I consider particles of one speed that scatter elastically and isotropically, without absorption, with mean free path $\ell$. The medium is uniform parallel to its plane boundaries. The depth $z$ enters as $\tau=z/\ell$, and $\mu$ is the cosine of the angle between the velocity and the $+z$ axis. I start from the stationary Boltzmann equation for the occupation $f(\tau,\mu)$,
\begin{equation}\label{eq:transport}
\mu\,\partial_\tau f=S-f,\qquad S(\tau)=\frac12\int_{-1}^{1}f\,d\mu,\qquad J=\frac12\int_{-1}^{1}\mu f\,d\mu .
\end{equation}
Here $S$ is the source function and $J$ the dimensionless current. The exponential integrals are $E_n(x)=\int_0^1\mu^{n-2}e^{-x/\mu}\,d\mu$, so that $E_n'=-E_{n-1}$ and $E_n(0)=1/(n-1)$ for $n\ge2$. Throughout, $a$ is any fixed number with $0<a<1$.

\subsection*{Problem 1. The Milne equation}

Let the medium fill $\tau>0$, let nothing enter through its surface, and let $|f|$ be bounded by a multiple of $1+\tau$. Show that $J$ is constant and find a closed equation for $S$.

\paragraph{Solution.} Averaging \eqref{eq:transport} over $\mu$ gives $dJ/d\tau=0$. Substitution shows that a constant and $\tau-\mu$ both solve the transport equation, with $J=0$ and $J=-1/3$ respectively. No nonzero combination of the two vanishes for all incoming directions, so I integrate along the rays instead. For $0<\mu\le1$,
\begin{equation}\label{eq:rays}
f(\tau,\mu)=\int_0^\tau S(t)\,e^{-(\tau-t)/\mu}\,\frac{dt}{\mu},\qquad
f(\tau,-\mu)=\int_\tau^\infty S(t)\,e^{-(t-\tau)/\mu}\,\frac{dt}{\mu}.
\end{equation}
The first form uses $f(0,\mu)=0$, and the second uses the growth bound, which excludes a term in $e^{\tau/\mu}$. Averaging over directions, I obtain the Milne equation
\begin{equation}\label{eq:milne}
S(\tau)=\frac12\int_0^\infty E_1(|\tau-t|)\,S(t)\,dt,\qquad \tau\ge0 .
\end{equation}

\subsection*{Problem 2. The equation in a strip}

Turn \eqref{eq:milne} into a relation between functions analytic in two overlapping half-planes.

\paragraph{Solution.} I set $S=0$ for $\tau<0$ and call the value of the integral in \eqref{eq:milne} there $g(\tau)$. Since $E_1(t+|\tau|)\le e^{-|\tau|}E_1(t)$, I have $g=O(e^{-|\tau|})$. The transforms
\begin{equation}
\hat S(s)=\int_0^\infty e^{-s\tau}S\,d\tau,\qquad \hat g(s)=\int_{-\infty}^0e^{-s\tau}g\,d\tau
\end{equation}
are therefore analytic for $\mathrm{Re}\,s>0$ and $\mathrm{Re}\,s<1$ respectively. For $|\mathrm{Re}\,s|<1$, integrating over $\tau$ before $\mu$ gives
\begin{equation}
\frac12\int_{-\infty}^{\infty}e^{-s\tau}E_1(|\tau|)\,d\tau=\int_0^1\frac{d\mu}{1-s^2\mu^2}=\frac{\mathrm{artanh}\,s}{s}.
\end{equation}
By the convolution theorem, this function times $\hat S$ equals $\hat S+\hat g$. Separating the double zero at the origin, I write the relation as
\begin{equation}\label{eq:wh}
\frac{s^2\,\Phi(s)}{1-s^2}\,\hat S(s)=\hat g(s),\qquad 0<\mathrm{Re}\,s<1,
\end{equation}
where
\begin{equation}\label{eq:Phi}
\Phi(s)=\frac{1-s^2}{s^2}\left(\frac{\mathrm{artanh}\,s}{s}-1\right)=(1-s^2)\int_0^1\frac{\mu^2\,d\mu}{1-s^2\mu^2}.
\end{equation}

\subsection*{Problem 3. Factorisation}

Write $\Phi(s)=\varphi(s)\varphi(-s)$ with $\varphi$ analytic and free of zeros for $\mathrm{Re}\,s>-1$.

\paragraph{Solution.} In the strip $|\mathrm{Re}\,s|<1$ I have $\mathrm{Re}\,s^2<1$, so both factors on the right of \eqref{eq:Phi} have positive real parts. Hence $\Phi$ has no zeros there and its principal logarithm is analytic. That logarithm is even, and it is $O(1/|s|)$ at both ends of the strip. Cauchy's formula on the lines $\mathrm{Re}\,w=\pm a$ then splits it into $\ln\varphi(s)+\ln\varphi(-s)$, with
\begin{equation}
\ln\varphi(s)=\frac{1}{2\pi i}\int_{-a-i\infty}^{-a+i\infty}\frac{\ln\Phi(w)}{s-w}\,dw,\qquad \mathrm{Re}\,s>-a .
\end{equation}
Letting $a$ approach 1 continues $\varphi$ to $\mathrm{Re}\,s>-1$, and as an exponential it has no zeros. The decay of $\ln\Phi$ gives $\ln\varphi=O(\ln|s|/|s|)$ at infinity in each half-plane $\mathrm{Re}\,s\ge-a$, so $\varphi\to1$. Because $\varphi$ is positive on the real axis and $\Phi(0)=1/3$, I find $\varphi(0)=1/\sqrt3$.

For $\mathrm{Re}\,s>0$ I move the contour to $w=ik$ and combine $k$ with $-k$. Using $(s/\pi)\int_0^\infty dk/(s^2+k^2)=1/2$ to take out $\varphi(0)$, I get
\begin{equation}\label{eq:phi}
\ln\frac{\varphi(s)}{\varphi(0)}=\frac{s}{\pi}\int_0^\infty\frac{\ln[3\Phi(ik)]}{s^2+k^2}\,dk,\qquad
\Phi(ik)=\frac{1+k^2}{k^2}\left(1-\frac{\arctan k}{k}\right).
\end{equation}

\subsection*{Problem 4. The solution and its surface value}

Show that $S$ is proportional to $\tau+q(\tau)$, where $q$ tends to a constant, and find $q(0)$.

\paragraph{Solution.} I rearrange \eqref{eq:wh} as
\begin{equation}
\frac{s^2\varphi(s)\hat S(s)}{1+s}=\frac{(1-s)\,\hat g(s)}{\varphi(-s)}.
\end{equation}
The left side is analytic for $\mathrm{Re}\,s>0$ and the right side for $\mathrm{Re}\,s<1$, so together they define an entire function. Since $\hat S$ is bounded for $\mathrm{Re}\,s\ge1/2$ and $\hat g$ for $\mathrm{Re}\,s\le1/2$, this function is $O(|s|)$. By Liouville's theorem it is a polynomial of degree at most one. As $s\to+\infty$, $\hat S$ tends to zero, which removes the linear term.

The solution is thus unique up to a factor. I choose the constant to be $\varphi(0)$, which makes the coefficient of $1/s^2$ at the origin equal to one:
\begin{equation}\label{eq:Shat}
\hat S(s)=\frac{1+s}{\sqrt3\,s^2\varphi(s)}.
\end{equation}
The accompanying $\hat g=\varphi(-s)/[\sqrt3(1-s)]$ is analytic and decays in the left half-plane. Its inverse vanishes for $\tau>0$, so the inverse of \eqref{eq:Shat} does solve \eqref{eq:milne}.

To invert, I separate the pole at the origin and the leading behaviour at infinity:
\begin{equation}\label{eq:split}
\hat S=\frac1{s^2}+\frac{q_\infty}{s}+\frac{1/\sqrt3-q_\infty}{1+s}+\hat\chi(s),\qquad q_\infty=1-\frac{\varphi'(0)}{\varphi(0)}.
\end{equation}
The remainder $\hat\chi$ is analytic for $\mathrm{Re}\,s>-1$ and is $O(\ln|s|/|s|^2)$ at infinity, so its inversion integral converges absolutely. At $\tau=0$ I close the contour to the right and get zero. For $\tau>0$ I shift it to $\mathrm{Re}\,s=-a$ and get $O(e^{-a\tau})$. Therefore
\begin{equation}\label{eq:hopf}
S(\tau)=\tau+q(\tau),\qquad q(0)=\frac1{\sqrt3}=0.5774,\qquad q(\tau)=q_\infty+O(e^{-a\tau}).
\end{equation}
The straight asymptote of $S$ reaches zero at $z=-q_\infty\ell$, outside the medium. The distance $q_\infty\ell$ is the extrapolation length.

\subsection*{Problem 5. The extrapolation length}

Reduce $q_\infty$ to an integral of elementary functions over a finite interval.

\paragraph{Solution.} I divide \eqref{eq:phi} by $s$ and let $s\to0^+$. Since $\ln[3\Phi(ik)]=2k^2/5+O(k^4)$, dominated convergence applies. An integration by parts, whose boundary terms vanish, then gives
\begin{equation}
\frac{\varphi'(0)}{\varphi(0)}=\frac1\pi\int_0^\infty\frac{\ln[3\Phi(ik)]}{k^2}\,dk=\frac1\pi\int_0^\infty\frac1k\,\frac{d\ln\Phi(ik)}{dk}\,dk .
\end{equation}
I substitute $k=\tan x$ and abbreviate $D=1-x\cot x$, so that $\Phi=D/\sin^2x$. From $D'=x/\sin^2x-\cot x$ follows $D'\cot x=1-D/\sin^2x$, and hence
\begin{equation}
\cot x\,\frac{d\ln\Phi}{dx}=\frac1D-\frac3{\sin^2x}+2 .
\end{equation}
The constant 2 contributes 1 to $\varphi'(0)/\varphi(0)$ and cancels the 1 in the definition \eqref{eq:split} of $q_\infty$. This leaves
\begin{equation}
q_\infty=\frac1\pi\int_0^{\pi/2}\left(\frac3{\sin^2x}-\frac1D\right)dx .
\end{equation}
The difference $3/\sin^2x-3/x^2$ has the antiderivative $3/x-3\cot x$, which rises from 0 to $6/\pi$ over the interval. My result is
\begin{equation}\label{eq:qinf}
q_\infty=\frac6{\pi^2}+\frac1\pi\int_0^{\pi/2}\left[\frac3{x^2}-\frac1{1-x\cot x}\right]dx=0.710446.
\end{equation}
The bracket equals $1/5+x^2/175+O(x^4)$ near the origin, so the integral is regular. The first term of \eqref{eq:qinf} contributes 0.607927 and the second 0.102519.

\subsection*{Problem 6. Transmission of a thick slab}

A slab occupies $0<\tau<b$, with $f(0,\mu)=1$ and $f(b,-\mu)=0$ for $\mu>0$. The incident current is $1/4$, so the transmission is $\mathcal T=4J$. Find $\mathcal T$ for large $b$.

\paragraph{Solution.} Integration along the rays now gives
\begin{equation}\label{eq:slab}
S=\tfrac12E_2(\tau)+KS,\qquad (KS)(\tau)=\frac12\int_0^bE_1(|\tau-t|)\,S(t)\,dt .
\end{equation}
The kernel is positive, and $K1=1-[E_2(\tau)+E_2(b-\tau)]/2\le1-E_2(b)<1$. The Neumann series therefore converges for any bounded incoming data and preserves their sign. Constant data reproduce the same constant, so $|f|$ cannot exceed the largest incoming magnitude. I use this maximum principle to control the error.

I write the half-space solution as $\tau+q_\infty-\mu+\eta(\tau,\mu)$. The boundary layer $\eta$ solves \eqref{eq:transport}, and \eqref{eq:rays} with \eqref{eq:hopf} makes it $O(e^{-a\tau})$ uniformly in $\mu$. Its current is constant and decays, so it is zero. At the surface, $\eta(0,\mu)=\mu-q_\infty$ for $\mu>0$. Attaching one such layer to each face, I form
\begin{equation}
\tilde f=\frac{b-\tau+q_\infty+\mu+\eta(b-\tau,-\mu)-\eta(\tau,\mu)}{b+2q_\infty}.
\end{equation}
This solves \eqref{eq:transport} and meets both boundary conditions up to terms $\eta(b,\cdot)/(b+2q_\infty)$. By the maximum principle, $f-\tilde f$ is of that order throughout the slab. The current of $\tilde f$ comes from the term $\mu$ and equals $1/[3(b+2q_\infty)]$. Hence
\begin{equation}\label{eq:thick}
\mathcal T=\mathcal T_\infty\left[1+O(e^{-ab})\right],\qquad \mathcal T_\infty=\frac{4}{3(b+2q_\infty)}.
\end{equation}

\subsection*{Problem 7. A bound through the crossover}

Bound $\mathcal T$ for every $b$, find its ballistic limit, and deduce an independent bound on $q_\infty$.

\paragraph{Solution.} Subtracting the reflected current at $\tau=0$ gives $\mathcal T=1-2\int_0^bE_2S\,d\tau$. I put $A=1-K$ and $S=1/2+u$. Then \eqref{eq:slab} becomes $Au=p$ with $p=[E_2(\tau)-E_2(b-\tau)]/4$. Both $p$ and $u$ are odd about the midplane, so
\begin{equation}
\mathcal T=\tfrac12+E_3(b)-4\langle p,A^{-1}p\rangle ,
\end{equation}
where the brackets denote the integral of the product over the slab. The kernel of $K$ is symmetric and positive, with row integrals at most $1-E_2(b)$, so $A$ is positive definite by Schur's test. The Cauchy--Schwarz inequality gives $\langle p,A^{-1}p\rangle\ge\langle p,y\rangle^2/\langle y,Ay\rangle$ for any nonzero real trial function $y$.

I take $y=b/2-\tau$. On the whole line the kernel reproduces linear functions, so $Ay$ is the part of the convolution that comes from outside the slab:
\begin{equation}
Ay=\tfrac12\left[m(\tau)-m(b-\tau)\right],\qquad m=\tfrac b2E_2+E_3 .
\end{equation}
Integration by parts supplies the moments
\begin{equation}
M_n=\int_0^b yE_n\,d\tau=\frac b{2n}-\frac1{n+1}+\frac b2E_{n+1}(b)+E_{n+2}(b).
\end{equation}
In these terms $\langle p,y\rangle=M_2/2$ and $\langle y,Ay\rangle=bM_2/2+M_3$. The particles that cross without scattering transmit $2E_3(b)$, and the scattered ones add a nonnegative amount. Thus
\begin{equation}\label{eq:bounds}
2E_3(b)\le\mathcal T\le\mathcal T_{\rm v}=\frac12+E_3(b)-\frac{M_2^2}{bM_2/2+M_3}.
\end{equation}
As $b\to0$ these bounds force $\mathcal T\to1$, whereas the thick-slab form $\mathcal T_\infty$ tends to $2/(3q_\infty)=0.938$. For large $b$ I drop the exponentially small terms and find $1/\mathcal T_{\rm v}=3b/4+17/16+O(1/b)$. Comparison with \eqref{eq:thick} requires $q_\infty\ge17/24=0.7083$, which \eqref{eq:qinf} satisfies.

The plot below shows the two bounds \eqref{eq:bounds} and the thick-slab form $\mathcal T_\infty$ against $b$, on a logarithmic thickness axis. In thin slabs the bounds close in on 1, while $\mathcal T_\infty$ levels off at $2/(3q_\infty)$ and so falls below even the unscattered transmission $2E_3(b)$. In thicker slabs the unscattered part dies away and $\mathcal T_{\rm v}$ approaches $\mathcal T_\infty$, exceeding it by only 0.5 percent at $b=1$.

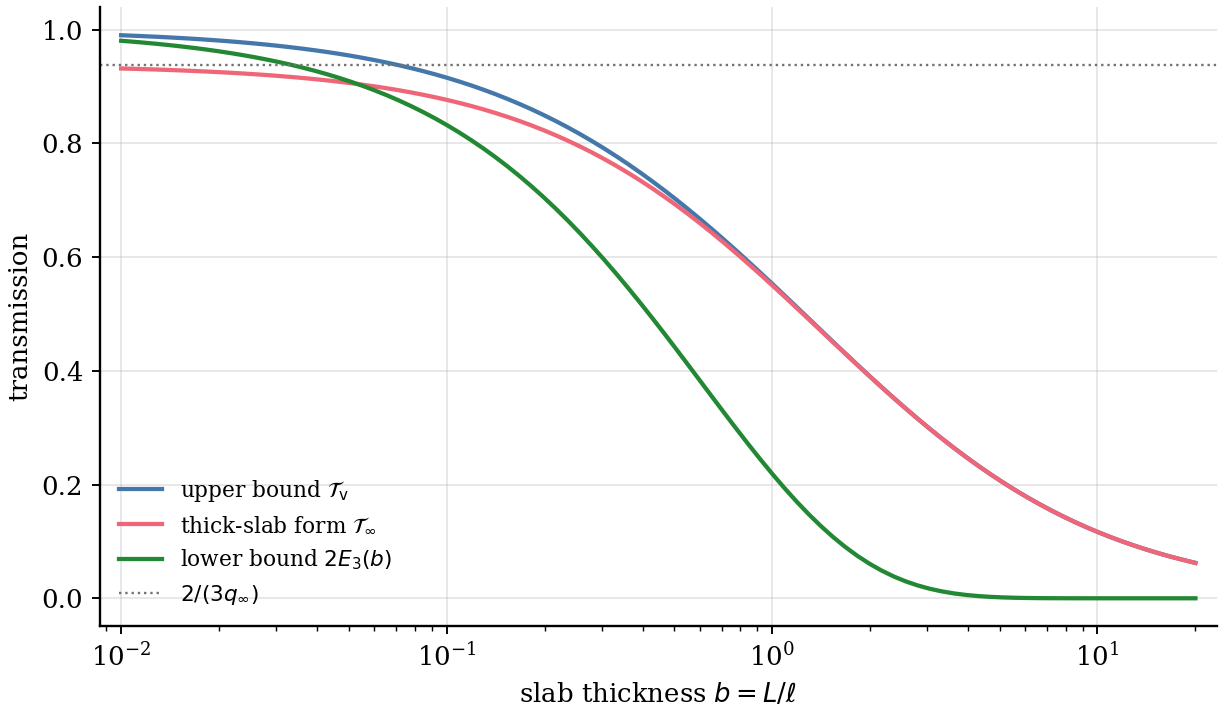

\subsection*{Problem 8. A disordered copper film between reservoirs}

Model the film as a free-electron metal with an assumed electron density $n=80\ \mathrm{nm}^{-3}$ and an assumed elastic mean free path $\ell=10$ nm. Current flows across its thickness $L$. The reservoirs have the same Fermi sphere as the film, emit equilibrium electrons, and absorb all that reach them. Find the conductance per area at zero temperature and small bias $V$, within the Boltzmann description.

\paragraph{Solution.} The Fermi wave number is $k_F=(3\pi^2n)^{1/3}=13.3\ \mathrm{nm}^{-1}$. This gives $k_F\ell=133$, in keeping with the semiclassical premise $k_F\ell\gg1$.

I let $f$ be the occupation of states whose total energy lies between the two chemical potentials, a window of width $eV$, with $e$ the elementary charge. One reservoir fills these states and the other leaves them empty. The bending of trajectories by the field changes the current at higher order in $V$, so the linear response is the slab of Problem 6 with $b=L/\ell$.

The density of states $N$, counting both spins, and the Fermi velocity $v_F$ obey $Nv_F=k_F^2/(\pi^2\hbar)$. The current density has magnitude $e^2VNv_FJ$. The conductance $G$ of an area $\mathcal A$ is therefore given by
\begin{equation}
\frac{G}{\mathcal A}=\frac{\mathcal T}{\mathcal R_0},\qquad \mathcal R_0=\frac{4\pi^2\hbar}{e^2k_F^2}=\frac43\rho\ell,\qquad \rho=\frac{\hbar k_F}{ne^2\ell}.
\end{equation}
Here $\mathcal R_0$ is the ballistic (Sharvin) resistance--area product and $\rho$ is the Drude resistivity. For the model, $\mathcal R_0=913\ \Omega\,\mathrm{nm}^2$ and $\rho=68.5\ \Omega\,\mathrm{nm}$.

I tabulate \eqref{eq:bounds} and \eqref{eq:thick} for five thicknesses. The fourth column is a lower bound on the resistance--area product $\mathcal R=\mathcal A/G$.

\begin{center}
\begin{tabular}{ccccc}
$L$ (nm) & $\mathcal T_{\rm v}$ & $\mathcal T_\infty$ & $\mathcal R_0/\mathcal T_{\rm v}$ ($\Omega\,\mathrm{nm}^2$) & $\rho L$ ($\Omega\,\mathrm{nm}^2$)\\
\hline
2 & 0.8492 & 0.8226 & 1075 & 137\\
5 & 0.7042 & 0.6941 & 1296 & 342\\
10 & 0.5534 & 0.5508 & 1649 & 685\\
30 & 0.3017 & 0.3016 & 3025 & 2054\\
100 & 0.1168 & 0.1167 & 7816 & 6845
\end{tabular}
\end{center}

In the first three rows $\rho L$ lies below even the ballistic value $\mathcal R_0$, which $\mathcal R$ approaches as $L\to0$. In the last row $\mathcal T_{\rm v}$ and $\mathcal T_\infty$ agree to better than one part in a thousand. For $L\gg\ell$, equation \eqref{eq:thick} gives
\begin{equation}
\mathcal R=\rho\,(L+2q_\infty\ell)\left[1+O(e^{-aL/\ell})\right].
\end{equation}
The thick model film thus conducts like a Drude slab lengthened at each face by the extrapolation length $q_\infty\ell=7.10$ nm. Its resistance line has the intercept $2q_\infty\rho\ell=(3q_\infty/2)\mathcal R_0=973\ \Omega\,\mathrm{nm}^2$, which exceeds the ballistic resistance by 6.6 percent. On this line the two faces account for one tenth of the resistance at $L=18q_\infty\ell=128$ nm, and for less at greater thickness.